# Orbital overlap from amplitudes at one distance

Place four points at distance $a$ from a nucleus of charge $Z$, at the corners of a regular tetrahedron. Each point defines a Fermi orbital: the 2s and three 2p orbitals, weighted by their values at that point, then normalized. The overlap $S$ of two Fermi orbitals is an integral over all space. The figure obtains it from the radial amplitudes $R_s$ and $R_p$ at $a$ alone, for a hydrogen-like 2s2p shell without 1s.

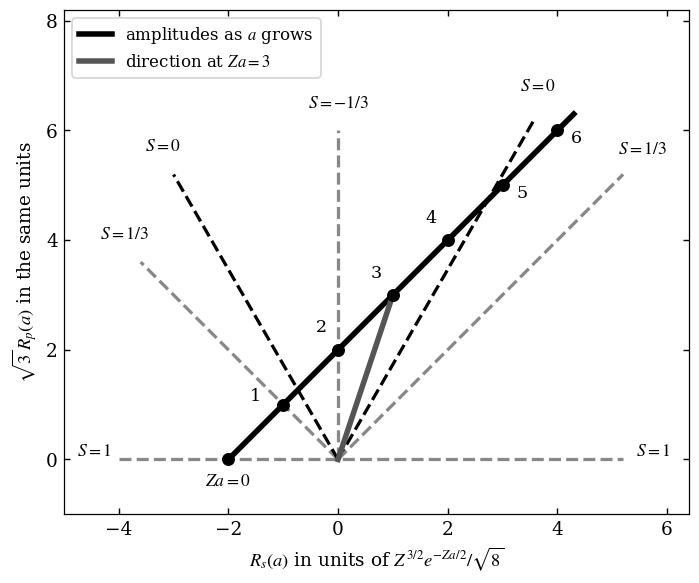

**1. What is the overlap at the end of the solid grey line?**

Call the plotted coordinates $x$ and $y$. The s parts of two Fermi orbitals coincide, while their p parts meet at the tetrahedral angle, whose cosine is $-1/3$. Hence

$$S=\frac{x^2-y^2/3}{x^2+y^2}.$$

Inserting the endpoint gives $S=-0.2$. Only direction matters: stretching the line changes nothing.

**2. At which marked points do the four orbitals cease to be independent?**

At two. At $Za=0$, on the horizontal line, the 2p amplitude vanishes and all four are the same s function. At $Za=2$, on the vertical ray, the 2s amplitude vanishes, leaving four p functions in a space that holds only three independent ones.

**3. Does zero overlap identify the distance?**

No. The solid path crosses both black dashed rays, and the height of each crossing is its $Za$. Both crossings give orthogonal sp³ hybrids, with one quarter s weight. The sign of $x$ separates them: at the left crossing, each hybrid has its charge centre on the side of the nucleus opposite its defining point.

**4. What overlap does the path approach far from the nucleus?**

The path runs parallel to the right-hand ray marked $S=1/3$. They never meet, but the direction from the origin to the path turns ever closer to the ray. Thus $S$ tends to $1/3$.

This needs 2s and 2p to decay at the same exponential rate, as they do around a bare nucleus. In a many-electron atom where 2s is bound more deeply, it fades faster; the direction then turns back towards the vertical, and $S$ tends to $-1/3$. The far overlap therefore reflects the order of the orbital energies.